# Counting the two-centre NDDO integrals of water

## Premises

I use real orbitals, with one radial function for each shell. The formulas are in atomic units, and I quote lengths in Å and energies in eV or meV. The electron repulsion integral is

$$(\mu\nu|\kappa\lambda)=\iint\frac{\mu(\mathbf r_1)\nu(\mathbf r_1)\,\kappa(\mathbf r_2)\lambda(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2 .$$

Neglect of diatomic differential overlap (NDDO) keeps this integral when $\mu,\nu$ sit on one atom A and $\kappa,\lambda$ sit on one atom B, and sets the others to zero. I want the two-centre integrals, for which A and B differ.

I call the product of two orbitals of one atom a distribution. Since $\mu\nu=\nu\mu$, an atom with $k$ orbitals has $k(k+1)/2$ distributions. Hydrogen, with one $s$ orbital, has one. Oxygen, with $s,p_x,p_y,p_z$, which I write $s,x,y,z$, has ten. An H–H pair therefore carries one integral, an O–H pair ten, and an O–O pair 100.

One water molecule contains the first two kinds of pair, so two molecules form the smallest water system with all three. For each pair I use a local frame, with A at the origin, B at distance $R$ on the positive $z$ axis, and parallel axes on the two atoms. The distribution left of the bar belongs to A.

## A model with one width per atom

On an atom of width $u$ I take the normalised Gaussians

$$s=(2\pi u^2)^{-3/4}e^{-r^2/4u^2},\qquad p_i=\frac{r_i}{u}\,s ,$$

with $\mathbf r$ measured from the nucleus. I assume widths $u$ = 0.35 Å for oxygen A, $v$ = 0.40 Å for oxygen B and $h$ = 0.45 Å for hydrogen. The two oxygen widths differ so that the pair has no symmetry that exchanges its atoms. I also assume distances of 3.0 Å for O–O, 1.0 Å for the O–H bond and 1.6 Å for H–H within a molecule. All the energies below belong to this model.

The density $G=s^2$ is a normalised Gaussian with variance $u^2$ along each axis. Differentiating it with respect to its centre $\mathbf A$ generates the other nine distributions:

$$s\,p_i=u\,\frac{\partial G}{\partial A_i},\qquad p_ip_j=\left(\delta_{ij}+u^2\frac{\partial^2}{\partial A_i\,\partial A_j}\right)G .$$

Every integral is then a combination of $(ss|ss)$ and its derivatives. The separation of two points drawn from the two Gaussians is itself Gaussian, with variance $w^2=u^2+v^2$ along each axis. Gauss's law for that spherical density gives

$$(ss|ss)=F(R)=\frac1R\,\operatorname{erf}\frac{R}{\sqrt2\,w}.$$

Let $\partial_i$ differentiate with respect to the components of $\mathbf R=\mathbf B-\mathbf A$. A derivative with respect to $A_i$ becomes $-\partial_i$, and one with respect to $B_i$ becomes $+\partial_i$. To get an integral I apply to $F$ one operator for each atom:

| Distribution | On A | On B |
|---|---|---|
| $ss$ | $1$ | $1$ |
| $s\,p_i$ | $-u\,\partial_i$ | $v\,\partial_i$ |
| $p_ip_j$ | $\delta_{ij}+u^2\partial_i\partial_j$ | $\delta_{ij}+v^2\partial_i\partial_j$ |

I define $F_n=(R^{-1}d/dR)^nF$, so that $F_0=F$ and $\partial_iF_n=R_iF_{n+1}$. Differentiating $RF$ gives $F_0+R^2F_1=g$, and repeated application of $R^{-1}d/dR$ gives

$$F_{n+1}=\frac{(-1/w^2)^n\,g-(2n+1)F_n}{R^2},\qquad g=\sqrt{\frac2\pi}\;\frac{e^{-R^2/2w^2}}{w}.$$

Writing Cartesian derivatives as letter subscripts, I find on the axis

$$F_z=RF_1,\qquad F_{xx}=F_1,\qquad F_{zz}=F_1+R^2F_2,$$

$$F_{xxz}=RF_2,\qquad F_{zzz}=3RF_2+R^3F_3,$$

$$F_{xxyy}=F_2,\qquad F_{xxxx}=3F_2,\qquad F_{xxzz}=F_2+R^2F_3,$$

$$F_{zzzz}=3F_2+6R^2F_3+R^4F_4 .$$

## The O–O pair

$F$ is even in $R_x$ and in $R_y$, so a derivative of odd order in either vanishes on the axis. The ten distributions thus fall into four groups that do not couple to each other:

$$\{ss,sz,zz,xx,yy\},\qquad\{sx,xz\},\qquad\{sy,yz\},\qquad\{xy\}.$$

This leaves $5^2+2^2+2^2+1=34$ integrals. Exchanging $x$ and $y$ does not change $F$. The exchange maps ten integrals onto themselves, namely $(xy|xy)$ and the nine formed from $ss$, $sz$ and $zz$. It joins the other 24 into 12 equal pairs, so I have $10+12=22$ values to calculate.

| Integral | Copies | Closed form | Value (eV) |
|---|---|---|---|
| $(ss\vert ss)$ | 1 | $F$ | 4.7999 |
| $(ss\vert sz)$ | 1 | $vF_z$ | -0.6400 |
| $(ss\vert zz)$ | 1 | $F+v^2F_{zz}$ | 4.9705 |
| $(ss\vert xx)$ | 2 | $F+v^2F_{xx}$ | 4.7146 |
| $(sz\vert ss)$ | 1 | $-uF_z$ | 0.5600 |
| $(sz\vert sz)$ | 1 | $-uvF_{zz}$ | -0.1493 |
| $(sz\vert zz)$ | 1 | $-u(F_z+v^2F_{zzz})$ | 0.6197 |
| $(sz\vert xx)$ | 2 | $-u(F_z+v^2F_{xxz})$ | 0.5301 |
| $(zz\vert ss)$ | 1 | $F+u^2F_{zz}$ | 4.9305 |
| $(zz\vert sz)$ | 1 | $v(F_z+u^2F_{zzz})$ | -0.6922 |
| $(zz\vert zz)$ | 1 | $F+w^2F_{zz}+u^2v^2F_{zzzz}$ | 5.1291 |
| $(zz\vert xx)$ | 2 | $F+u^2F_{zz}+v^2F_{xx}+u^2v^2F_{xxzz}$ | 4.8313 |
| $(xx\vert ss)$ | 2 | $F+u^2F_{xx}$ | 4.7346 |
| $(xx\vert sz)$ | 2 | $v(F_z+u^2F_{xxz})$ | -0.6139 |
| $(xx\vert zz)$ | 2 | $F+u^2F_{xx}+v^2F_{zz}+u^2v^2F_{xxzz}$ | 4.8913 |
| $(xx\vert xx)$ | 2 | $F+w^2F_{xx}+3u^2v^2F_2$ | 4.6597 |
| $(xx\vert yy)$ | 2 | $F+w^2F_{xx}+u^2v^2F_2$ | 4.6527 |
| $(sx\vert sx)$ | 2 | $-uvF_{xx}$ | 0.0747 |
| $(sx\vert xz)$ | 2 | $-uv^2F_{xxz}$ | -0.0299 |
| $(xz\vert sx)$ | 2 | $u^2vF_{xxz}$ | 0.0261 |
| $(xz\vert xz)$ | 2 | $u^2v^2F_{xxzz}$ | -0.0139 |
| $(xy\vert xy)$ | 1 | $u^2v^2F_2$ | 0.0035 |

The smallest magnitude is 3.48 meV, and the two closest magnitudes differ by 3.73 meV. All 22 values are therefore non-zero and distinct, even when signs are ignored.

Subtracting the row $(xx|yy)$ from the row $(xx|xx)$ leaves $2u^2v^2F_2$. For any widths and distance, then,

$$(xy|xy)=\tfrac12\left[(xx|xx)-(xx|yy)\right].\tag{1}$$

With my parameters the left side is 3.484 meV and the right side is 3.484 meV.

## The pairs with hydrogen

When B is hydrogen, its one distribution is $ss$, and four rows of the table remain. For a bond of oxygen A, I replace $v$ by $h$ and put $R$ equal to the bond length:

| Integral | Value (eV) |
|---|---|
| $(ss\vert ss)$ | 13.256 |
| $(sz\vert ss)$ | 3.125 |
| $(zz\vert ss)$ | 13.813 |
| $(xx\vert ss)=(yy\vert ss)$ | 12.162 |

The H–H pair has the single integral $F$ with $w^2=2h^2$, equal to 8.892 eV.

The $p$ orbitals transform as a vector. In a molecular frame where the bond points along the unit vector $\mathbf e$, the integral $(ss|ss)$ is unchanged and the other nine are

$$(s\,p_i|ss)=e_i\,(sz|ss),$$

$$(p_ip_j|ss)=\delta_{ij}\,(xx|ss)+e_ie_j\left[(zz|ss)-(xx|ss)\right],$$

with local values on the right. Four numbers thus supply all ten O–H integrals in any orientation. One molecule needs $4+4+1=9$ local values, which reduce to five when its two bonds are equal.

## Comparison with the general statement

I now allow arbitrary radial functions. In cylindrical coordinates $(\rho,z,\phi)$ about the bond, $s$ and $p_z$ do not depend on $\phi$, while $p_x=f(\rho,z)\cos\phi$ and $p_y=f(\rho,z)\sin\phi$. With $q_\pm=(xx\pm yy)/2$, each distribution carries a single harmonic, $\cos m\phi$ or $\sin m\phi$:

| $m$ | Cosine type | Sine type | Number $n_m$ of cosine type |
|---|---|---|---|
| 0 | $ss,\ sz,\ zz,\ q_+$ | none | 4 |
| 1 | $sx,\ xz$ | $sy,\ yz$ | 2 |
| 2 | $q_-$ | $xy$ | 1 |

The Coulomb kernel depends on the two azimuths through $\phi_1-\phi_2$ and is even in this difference. Its Fourier series therefore consists of the terms

$$\cos m(\phi_1-\phi_2)=\cos m\phi_1\cos m\phi_2+\sin m\phi_1\sin m\phi_2 .$$

Orthogonality of the harmonics gives the selection rule. An integral vanishes unless its two distributions have the same $m$ and the same type, and for $m>0$ the sine block equals the cosine block. The number of free parameters is

$$\sum_m n_m^{A}\,n_m^{B}.\tag{2}$$

This is $4^2+2^2+1=21$ for two $s,p$ atoms, 4 for an $s,p$ atom with hydrogen, and 1 for two hydrogens. Any choice of these parameters gives an array that is invariant under rotations about the bond and under reflections in planes containing it. That is my meaning of independent: axial symmetry imposes no further relation.

Returning to $xx=q_++q_-$ and $yy=q_+-q_-$, I get

$$(xx|xx)=(q_+|q_+)+(q_-|q_-),\qquad (xx|yy)=(q_+|q_+)-(q_-|q_-),$$

while the equality of the two $m=2$ blocks says $(xy|xy)=(q_-|q_-)$. Three distinct integrals come from two parameters. This proves (1) for arbitrary radial functions and accounts for the difference between 22 and 21. The model realises these two parameters as $(q_+|q_+)=F+w^2F_1+2u^2v^2F_2$ and $(q_-|q_-)=u^2v^2F_2$.

To see what a violation of (1) would do, I treat the 22 values as free and turn the transverse axes through an angle $\theta$. The new distribution is $x'y'=xy\cos2\theta-q_-\sin2\theta$, so

$$(x'y'|x'y')=(xy|xy)\cos^22\theta+\tfrac12\left[(xx|xx)-(xx|yy)\right]\sin^22\theta .$$

Unless (1) holds, this integral depends on the arbitrary choice of the local $x$ axis.

Particular orbitals can tie the 21 parameters further, in two ways that my closed forms show.

- The width shared by $s$ and $p$ gives $(sx|xz)=(sz|xx)-(sz|ss)$. Changing the width of the $s$ orbital on B alone changes $(sz|ss)$, because $F_z$ depends on $w$, and leaves the other two integrals as they are. This relation is thus a property of the model and does not follow from symmetry.
- For two oxygens with identical orbitals, reflection in the midplane exchanges the atoms and reverses $z$. Then $(\mu\nu|\kappa\lambda)=\pm(\kappa\lambda|\mu\nu)$, with the minus sign for an odd number of $p_z$ factors, as the table shows at $u=v$. Seven pairs of values merge in magnitude, leaving at most 15 magnitudes and $10+3+1=14$ parameters.

## Adding a d shell

Nine orbitals give 45 distributions and 2025 integrals for a pair of $s,p,d$ atoms. Three orbitals, $s$, $p_z$ and $d_{z^2}$, are independent of $\phi$, and I label them $\sigma$. Two pairs, $(p_x,p_y)$ and $(d_{xz},d_{yz})$, vary as $(\cos\phi,\sin\phi)$ and are labelled $(\pi_c,\pi_s)$. The pair $(d_{x^2-y^2},d_{xy})$ varies as $(\cos2\phi,\sin2\phi)$ and is labelled $(\delta_c,\delta_s)$. The product formulas for sines and cosines give:

| Products | Number | Harmonics |
|---|---|---|
| $\sigma\sigma$ | 6 | $1$ |
| $\sigma\delta_c$ | 3 | $\cos2\phi$ |
| $\pi_c\pi_c,\ \pi_s\pi_s$ | 6 | $1,\ \cos2\phi$ |
| $\delta_c\delta_c,\ \delta_s\delta_s$ | 2 | $1,\ \cos4\phi$ |
| $\sigma\pi_c$ | 6 | $\cos\phi$ |
| $\pi_c\delta_c,\ \pi_s\delta_s$ | 4 | $\cos\phi,\ \cos3\phi$ |
| $\sigma\pi_s$ | 6 | $\sin\phi$ |
| $\pi_s\delta_c,\ \pi_c\delta_s$ | 4 | $\sin\phi,\ \sin3\phi$ |
| $\sigma\delta_s,\ \pi_c\pi_s$ | 7 | $\sin2\phi$ |
| $\delta_c\delta_s$ | 1 | $\sin4\phi$ |

An integral survives the selection rule when its two distributions share a harmonic. The constant occurs in 14 distributions, $\cos2\phi$ in 9, and both together in 6. The harmonics $\cos\phi$ and $\sin\phi$ occur in 10 each, $\sin2\phi$ in 7 and $\sin4\phi$ in 1. The remaining harmonics connect no further pairs. The number of surviving integrals is therefore

$$14^2+9^2-6^2+10^2+10^2+7^2+1^2 ,$$

which is 491. This count includes equal copies, such as $(xx|ss)$ and $(yy|ss)$, so it is the counterpart of the 34 for $s,p$ atoms.

For the free parameters I use the product rule of spherical harmonics: shells $l$ and $l'$ give angular momenta $L$ from $|l-l'|$ to $l+l'$ in steps of two. The values are 0 for $ss$, 1 for $sp$, 0 and 2 for $pp$, 2 for $sd$, 1 and 3 for $pd$, and 0, 2 and 4 for $dd$. The 45 distributions are thus combinations of 40 functions, since the 15 $pd$ products span a space of dimension $3+7=10$. Each $L\ge m$ adds one to $n_m$, so $n_m=10,7,5,2,1$ for $m=0,\dots,4$. Equation (2) then gives 179 parameters.

## Growth with the number of molecules

A cluster of $n$ water molecules has $N=6n$ valence orbitals. It contains $n(n-1)/2$ O–O pairs, $2n^2$ O–H pairs and $n(2n-1)$ H–H pairs. At 22, 4 and 1 values per pair, the number of local two-centre values to calculate is at most

$$11n(n-1)+8n^2+n(2n-1)=21n^2-12n .$$

To compare with the unapproximated set, I count both sets in the molecular frame, using index permutations and no spatial symmetry. NDDO retains $12n=2N$ distributions. Their unordered pairs, one-centre integrals included, number

$$T_{\rm NDDO}=N(2N+1).$$

The full set has $P=N(N+1)/2$ orbital products, and hence

$$T_{\rm full}=\frac{P(P+1)}{2}=\frac{N(N+1)(N^2+N+2)}{8}.$$

| $n$ | $N$ | Local two-centre values | $T_{\rm NDDO}$ | $T_{\rm full}$ |
|---|---|---|---|---|
| 1 | 6 | 9 | 78 | 231 |
| 2 | 12 | 60 | 300 | 3081 |
| 10 | 60 | 1980 | 7260 | 1.68 × 10⁶ |

For large water clusters the retained set grows as $2N^2$ against $N^4/8$, a fraction $16/N^2$. For any molecule with at most $k$ orbitals per atom, the number of one-centre distributions lies between $N$ and $N(k+1)/2$. At fixed $k$ the number of their pairs, and with it the NDDO total, therefore grows as $N^2$.

The number of water molecules $n$ runs along the horizontal axis of the figure, which shows the three counts on logarithmic scales with $N=6n$. The slope of $T_{\rm full}$ approaches 4, while $T_{\rm NDDO}$ and the count of local two-centre values, $21n^2-12n$, become parallel with slope 2. NDDO thus keeps 34% of the integrals for one molecule but only 0.43% for ten.

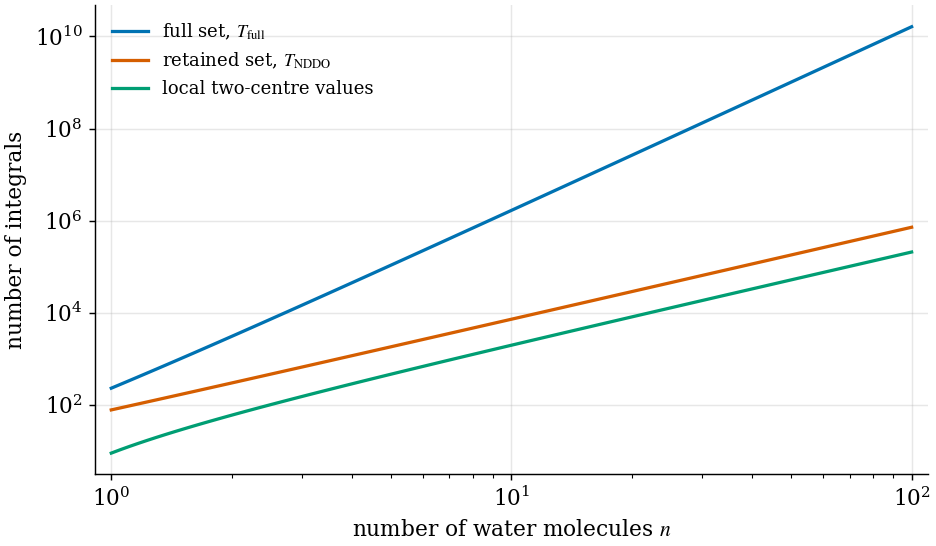

